\section*{At what temperature does a sub-atmospheric BF$_3$ source stop being sub-atmospheric?}

A cylinder holds boron trifluoride on a solid adsorbent. At 294~K the gas above the adsorbent is at 700~torr, and the air outside is at 760~torr, so a leaking valve would draw air in rather than push gas out. The cylinder now goes on a truck and warms up.

My first guess was to scale the pressure with absolute temperature, which puts the crossing at 319.2~K. A colleague says that this is far too optimistic and gave me
\begin{equation}
\frac{1}{T_*}=\frac{1}{T_0}-\frac{R}{q_{\mathrm{st}}}\,\ln\frac{P_{\mathrm{atm}}}{P_0},
\label{eq:result}
\end{equation}
with $q_{\mathrm{st}}$ the isosteric heat of adsorption. Where does this come from? I would trust it more if it could be reached in two unrelated ways, and I would like to know what each way takes for granted.

\section*{Answer}

Your colleague is right. Your scaling describes a fixed amount of gas in a fixed volume. In your cylinder the adsorbent releases gas on warming, and the pressure follows the adsorption equilibrium instead. Below, the formula is derived once from thermodynamics and once by counting molecular configurations.

\subsection*{Conventions}

$P$ is the pressure of pure BF$_3$ gas in equilibrium with the adsorbed phase at temperature $T$. The loading $n$ is the adsorbed amount on a given mass of adsorbent. The isosteric heat $q_{\mathrm{st}}$ is the heat taken up per mole when gas desorbs reversibly at constant $T$, $P$ and, in the limit of a small transfer, constant $n$. It is counted positive when desorption absorbs heat, and here $q_{\mathrm{st}}>0$. The pressure safeguard is the condition $P<P_{\mathrm{atm}}$, where $P_{\mathrm{atm}}$ is the pressure of the surrounding air. $T_*$ is the temperature at which $P=P_{\mathrm{atm}}$.

Both derivations take the gas as ideal, the loading as fixed, and $q_{\mathrm{st}}$ as constant between $T_0$ and $T_*$.

\subsection*{Derivation 1: equality of chemical potentials}

Let $\mu_g$ be the chemical potential of the gas and $\mu_a$ that of the adsorbed BF$_3$, both per mole. Equilibrium requires
\begin{equation}
\mu_g(T,P)=\mu_a(T,P,n).
\label{eq:mu}
\end{equation}
Warm the source by $dT$ at fixed $n$, and let the pressure change by $dP$ so that equilibrium persists. The two sides of (\ref{eq:mu}) must then change equally:
\begin{equation}
-s_g\,dT+v_g\,dP=-\bar s_a\,dT+\bar v_a\,dP .
\label{eq:dmu}
\end{equation}
Here $s_g$ and $v_g$ are the molar entropy and volume of the gas. The barred quantities are partial molar ones: the change of the entropy or volume of the adsorbed phase, adsorbent included, per mole added at constant $T$ and $P$. Solving for the slope gives
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_n=\frac{s_g-\bar s_a}{v_g-\bar v_a}.
\label{eq:slope}
\end{equation}

The numerator follows from the heat. Since $\mu=h-Ts$ in each phase, with $h$ the molar or partial molar enthalpy, equation (\ref{eq:mu}) says that $h_g-\bar h_a=T(s_g-\bar s_a)$. At constant pressure the enthalpy difference is the heat absorbed on desorption, so
\begin{equation}
s_g-\bar s_a=\frac{q_{\mathrm{st}}}{T}.
\label{eq:entropy}
\end{equation}

For the denominator, set $\bar v_a=0$ and use $v_g=RT/P$. Equation (\ref{eq:slope}) becomes
\begin{equation}
\left(\frac{\partial \ln P}{\partial T}\right)_n=\frac{q_{\mathrm{st}}}{RT^2}.
\label{eq:cc}
\end{equation}
With $q_{\mathrm{st}}$ constant, integrate from $(T_0,P_0)$ to $(T_*,P_{\mathrm{atm}})$:
\begin{equation}
\ln\frac{P_{\mathrm{atm}}}{P_0}=\int_{T_0}^{T_*}\frac{q_{\mathrm{st}}}{RT^2}\,dT
=\frac{q_{\mathrm{st}}}{R}\left(\frac{1}{T_0}-\frac{1}{T_*}\right).
\label{eq:int}
\end{equation}
Solving for $1/T_*$ gives (\ref{eq:result}).

\subsection*{Derivation 2: counting configurations}

This route uses neither chemical potentials nor entropies. It asks how a fixed number of molecules divides itself between adsorbent and gas.

\textbf{The division.} Let $N_{\mathrm{t}}$ molecules share a rigid adsorbent region and a gas volume $V$. Treat their positions, orientations and momenta classically. Let $U_N$ be the potential energy of $N$ molecules in the adsorbent region, including their interactions with one another, with the zero at a molecule in the gas. Write $\beta=1/(k_BT)$ and define
\begin{equation}
Z_N(\beta)=\int e^{-\beta U_N}\,d\Gamma_1\cdots d\Gamma_N ,
\label{eq:Z}
\end{equation}
where $d\Gamma$ is the volume element times the element of orientation, normalized so that all orientations together count 1. A gas molecule then contributes a factor $V$. The momentum integrals give the same factor for a molecule in either place. The internal vibrations do too, if adsorption leaves them unchanged. All these factors depend on $N_{\mathrm{t}}$ but not on the division, so the probability of finding $N$ molecules adsorbed is
\begin{equation}
p_N\propto\frac{Z_N}{N!}\,\frac{V^{N_{\mathrm{t}}-N}}{(N_{\mathrm{t}}-N)!}.
\label{eq:pN}
\end{equation}
The ratio of neighbouring probabilities is
\begin{equation}
\frac{p_N}{p_{N-1}}=\frac{Z_N}{N\,Z_{N-1}}\;\frac{N_{\mathrm{t}}-N+1}{V}.
\label{eq:ratio}
\end{equation}
At the peak of the distribution, for large numbers, this ratio is 1, and the last factor is the number density of the gas. Identify the loading with the peak and use $P=k_BT\times$(density):
\begin{equation}
P=\frac{1}{\beta}\,\frac{N\,Z_{N-1}}{Z_N}.
\label{eq:P}
\end{equation}

\textbf{The temperature dependence.} From (\ref{eq:Z}), $\partial\ln Z_N/\partial\beta=-\langle U\rangle_N$, the mean potential energy with $N$ molecules adsorbed. Differentiate the logarithm of (\ref{eq:P}) at fixed $N$:
\begin{equation}
\left(\frac{\partial\ln P}{\partial\beta}\right)_N
=-\Big(k_BT+\langle U\rangle_{N-1}-\langle U\rangle_N\Big).
\label{eq:beta}
\end{equation}

The bracket is a heat. Move one molecule from the adsorbent to the gas at constant $T$ and $P$. The potential energy changes by $\langle U\rangle_{N-1}-\langle U\rangle_N$. The mean kinetic energy does not change, because classically it depends on $T$ alone. The gas expands by $k_BT/P$ against the pressure $P$ and does work $k_BT$. By the first law the heat absorbed is the sum of these terms, which is $q_{\mathrm{st}}/N_A$.

With $q_{\mathrm{st}}$ constant, $\ln P$ is therefore a straight line in $\beta$:
\begin{equation}
P=P_0\,\exp\!\left[-\frac{q_{\mathrm{st}}}{N_A}\,(\beta-\beta_0)\right].
\label{eq:line}
\end{equation}
Set $P=P_{\mathrm{atm}}$, so that $\beta_*=\beta_0-(N_A/q_{\mathrm{st}})\ln(P_{\mathrm{atm}}/P_0)$. Multiplying by $k_B$ and using $R=N_Ak_B$ gives (\ref{eq:result}) again.

\textbf{A model in which $q_{\mathrm{st}}$ really is constant.} The constancy can be met by an explicit model. Let the adsorbent have $M$ separate cells, each holding at most one molecule. Inside a cell the molecule moves freely along a length $\ell$ and is bound across it by the potential energy $-\varepsilon+\kappa(x^2+y^2)/2$. Let this potential extend over all $x$ and $y$. One cell then contributes
\begin{equation}
\zeta=\ell\,e^{\beta\varepsilon}\left(\int_{-\infty}^{\infty}e^{-\beta\kappa x^2/2}\,dx\right)^{2}
=\frac{2\pi\ell}{\beta\kappa}\,e^{\beta\varepsilon}.
\label{eq:zeta}
\end{equation}
There are $M!/(M-N)!$ ways to place $N$ labelled molecules in the cells, so $Z_N=\zeta^N M!/(M-N)!$. Equation (\ref{eq:P}) yields
\begin{equation}
P=\frac{N}{M-N+1}\;\frac{\kappa}{2\pi\ell}\;e^{-\varepsilon/(k_BT)} .
\label{eq:cell}
\end{equation}
The temperature has dropped out of the prefactor. The mean potential energy per adsorbed molecule is $-\varepsilon+k_BT$, so the bracket in (\ref{eq:beta}) equals $\varepsilon$ at every temperature. Hence $q_{\mathrm{st}}=N_A\varepsilon$, and (\ref{eq:cell}) reproduces (\ref{eq:result}) without a further assumption about the heat.

\subsection*{Numbers for your truck}

You did not give an isosteric heat, so take an assumed value of 30~kJ/mol for a model source. The results below belong to that model, not to a particular adsorbent. With your pressures and starting temperature,
\begin{equation}
T_*=\frac{T_0}{1-x},\qquad x=\frac{RT_0}{q_{\mathrm{st}}}\ln\frac{P_{\mathrm{atm}}}{P_0},
\label{eq:x}
\end{equation}
gives $x=$ 0.00670 and $T_*=$ 296.0~K. The source loses its safeguard after warming by 1.98~K. Your gas-law estimate allowed 25.2~K.

The difference lies in the logarithmic slope. For a fixed amount of gas in a fixed volume, $d\ln P/d\ln T=1$. At fixed loading, (\ref{eq:cc}) gives $d\ln P/d\ln T=q_{\mathrm{st}}/(RT)$, which is 12.3 at $T_0$ in this model.

The plot below shows both pressures on warming from 294 K and 700 torr, with $q_{\mathrm{st}}$ held at 30 kJ/mol and the outside pressure at 760 torr. The fixed-loading curve crosses $P_{\mathrm{atm}}$ almost at once, while the gas-law line creeps up to it. At the temperature where your estimate puts the crossing, the model source is already at 1840 torr.

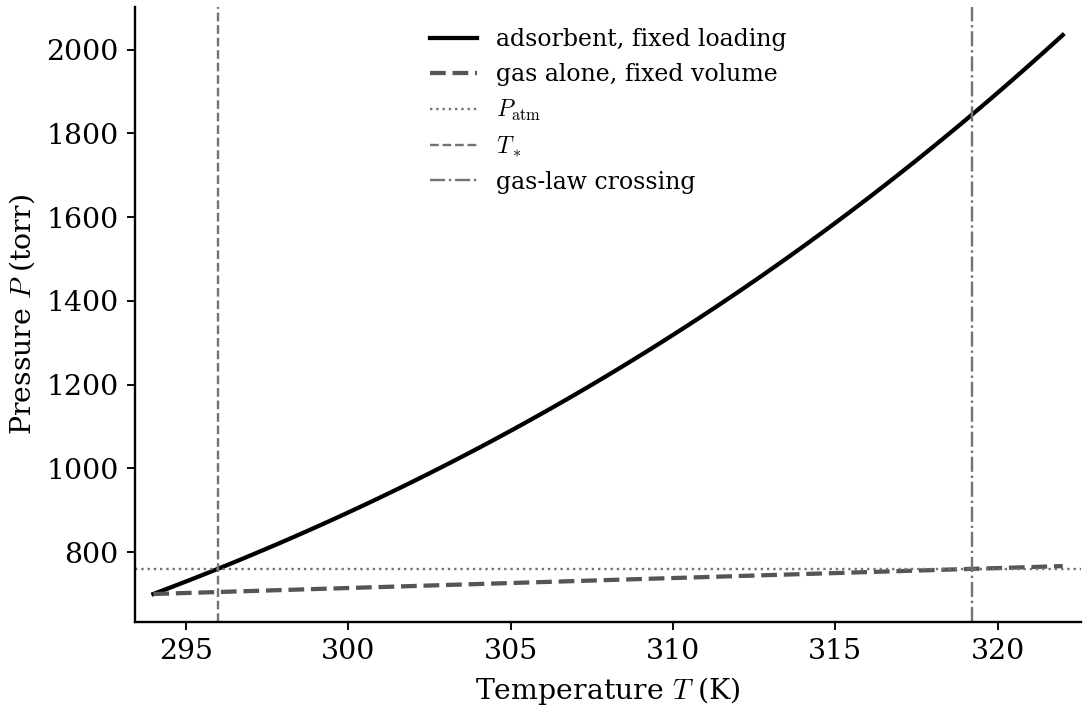

Two other assumed heats show how the margin depends on the binding:

\begin{center}
\begin{tabular}{ccc}
$q_{\mathrm{st}}$ (kJ/mol) & $T_*$ (K) & $T_*-T_0$ (K)\\
\hline
20 & 297.0 & 2.99\\
30 & 296.0 & 1.98\\
45 & 295.3 & 1.32
\end{tabular}
\end{center}

At the same starting pressure, a larger heat gives a smaller margin, because $x$ is inversely proportional to $q_{\mathrm{st}}$.

\textbf{Choosing the fill pressure.} Suppose the source must stay below the outside pressure up to a temperature $T_h$. Solve (\ref{eq:int}) for the starting pressure, with $T_h$ in place of $T_*$:
\begin{equation}
P_0<P_{\mathrm{atm}}\exp\!\left[-\frac{q_{\mathrm{st}}}{R}\left(\frac{1}{T_0}-\frac{1}{T_h}\right)\right].
\label{eq:fill}
\end{equation}
For $T_h=$ 328~K and the same 30~kJ/mol, now also assumed at the lower loading and up to $T_h$, the pressure at 294~K must be below 213~torr.

\textbf{Driving uphill.} $P_{\mathrm{atm}}$ is the pressure where the truck is. If the outside air is at 600~torr, the logarithm in (\ref{eq:result}) is negative and the crossing moves to 290.4~K, which is below the starting temperature. A source still at 294~K has then lost its safeguard without any warming.

\subsection*{What each route assumes}

\textbf{Both routes} assume:
\begin{itemize}
\item pure, ideal BF$_3$ gas in equilibrium with the adsorbent at one uniform temperature;
\item fixed loading;
\item a constant $q_{\mathrm{st}}$ over the temperature interval;
\item $q_{\mathrm{st}}>RT_0\ln(P_{\mathrm{atm}}/P_0)$, so that $x<1$ and $T_*$ is finite and positive.
\end{itemize}

\textbf{Derivation 1} further assumes that the adsorbed phase has a well-defined partial molar entropy and enthalpy, and it sets the partial molar volume $\bar v_a$ to zero. It needs no picture of the molecules. The adsorbent may deform and the motion may be quantum mechanical, provided the stated thermodynamic conditions hold.

\textbf{Derivation 2} further assumes classical motion, a rigid adsorbent, internal vibrations unchanged by adsorption, and a single sharp peak in $p_N$. In return it expresses $q_{\mathrm{st}}$ through molecular energies. It also shows what constancy demands: by (\ref{eq:beta}), $\langle U\rangle_N-\langle U\rangle_{N-1}$ must rise with temperature at the rate $k_B$.

\textbf{What if the cylinder is closed?} Then the gas released on warming comes out of the loading, which is not strictly fixed. The direction of the error can be derived. Let the gas volume $V$ be constant, and let the equilibrium pressure rise with loading at each temperature. Suppose the closed source had already reached $P_{\mathrm{atm}}$ at some $T$ with $T_0<T\le T_*$. Its gas would amount to
\begin{equation}
\frac{P_{\mathrm{atm}}V}{RT}\;\ge\;\frac{P_{\mathrm{atm}}V}{RT_*}\;>\;\frac{P_0V}{RT_0},
\label{eq:closed}
\end{equation}
where the last inequality holds for the 30~kJ/mol model at your pressures. There would be more gas than at the start, hence less adsorbed. With less adsorbed, the pressure at $T$ would lie below its fixed-loading value, which is at most $P_{\mathrm{atm}}$. This contradicts the supposition. The closed model source therefore crosses $P_{\mathrm{atm}}$ above $T_*$, and for it (\ref{eq:result}) is a lower bound on the temperature at which the safeguard is lost.